Dear colleague,

Here is the film thickness for your dilute HF step, set out as a problem with its solution.

**Problem.** Dilute HF falls at $Q=$ 15 cm³/s onto the centre of a 300 mm wafer spinning at 1000 rpm. Treat the etchant as a Newtonian liquid with an assumed kinematic viscosity $\nu=$ 0.01 cm²/s. Find the steady film thickness $h$ at radii $r_1=$ 7 cm and $r_2=$ 14 cm, both taken to lie outside the impact zone.

**Premises.** The film is thin, smooth, axisymmetric and wets the whole wafer. Air drag, evaporation, and pressure gradients from gravity and surface tension are left out. At leading order the liquid turns with the wafer and its radial acceleration is dropped; I check both steps at the end.

**Solution.** Work in the frame of the wafer, with $z$ measured upward from its surface and $u$ the radial velocity. Viscous force balances centrifugal force, per unit mass:

$$\nu\,\frac{\partial^2 u}{\partial z^2}=-\omega^2 r .$$

There is no slip at the wafer, $u(0)=0$, and no shear at the free surface, $\partial u/\partial z=0$ at $z=h$. Integrating twice gives

$$u=\frac{\omega^2 r}{\nu}\left(hz-\frac{z^2}{2}\right).$$

In steady state the whole dispensed flow crosses every concentric circle on the wafer, of radius $r$, that encloses the impact zone:

$$Q=2\pi r\int_0^h u\,dz=\frac{2\pi\omega^2r^2h^3}{3\nu}.$$

Hence

$$h(r)=\left[\frac{3\nu Q}{2\pi\omega^2r^2}\right]^{1/3}.$$

The angular speed is $2\pi$ times the rotation rate, so $\omega=$ 104.7 rad/s. The radian is dimensionless, and at $r_1$

$$h(r_1)=\left[\frac{3\,(0.01\ \mathrm{cm^2/s})(15\ \mathrm{cm^3/s})}{2\pi\,(104.7\ \mathrm{s^{-1}})^2(7\ \mathrm{cm})^2}\right]^{1/3}.$$

The bracket has the unit cm³, and its cube root is

**$h(r_1)=$ 51.1 µm.**

Since $h\propto r^{-2/3}$, doubling the radius multiplies the thickness by $2^{-2/3}$:

**$h(r_2)=$ 32.2 µm.**

Compared with the film at 1000 rpm, the film at 500 rpm is thicker and the film at 2000 rpm thinner at every radius from $r_1$ to $r_2$. The curves show $h(r)$ for these three rotation rates, with $Q=$ 15 cm³/s and $\nu=$ 0.01 cm²/s held fixed. At each rate the film thins steadily towards the edge.

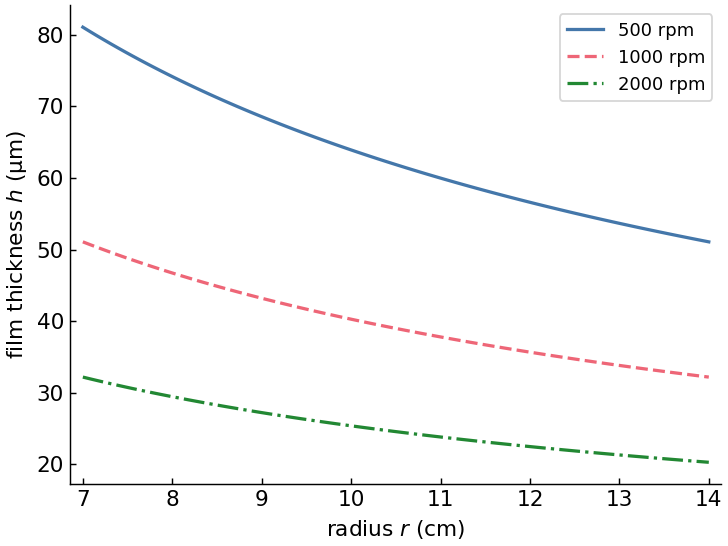

**Check of the dropped terms.** Outward flow makes the liquid lag behind the wafer. Its azimuthal velocity $v$ relative to the wafer obeys, at leading order, $\nu\,\partial^2v/\partial z^2=2\omega u$. With no slip at the wafer and no shear at the surface,

$$v=\frac{2\omega^3r}{\nu^2}\left(\frac{hz^3}{6}-\frac{z^4}{24}-\frac{h^3z}{3}\right).$$

The lag is greatest at $z=h$. There the radial Coriolis force $2\omega|v|$, divided by the centrifugal force $\omega^2r$, is

$$C=\frac56\left(\frac{\omega h^2}{\nu}\right)^2 .$$

For the acceleration, note that the flow below a fixed $z/h$ is a fixed fraction of $Q$, so streamlines keep $z/h$ constant. Along them $u\propto r^{-1/3}$, and the acceleration is $-u^2/(3r)$. Its magnitude is greatest at the surface, where its ratio to $\omega^2r$ is

$$A=\frac1{12}\left(\frac{\omega h^2}{\nu}\right)^2 .$$

At $r_1$ these estimates give $C=$ 6.2 % and $A=$ 0.62 %. Both scale as $h^4\propto r^{-8/3}$, so they are smaller at $r_2$: 0.98 % and 0.098 %.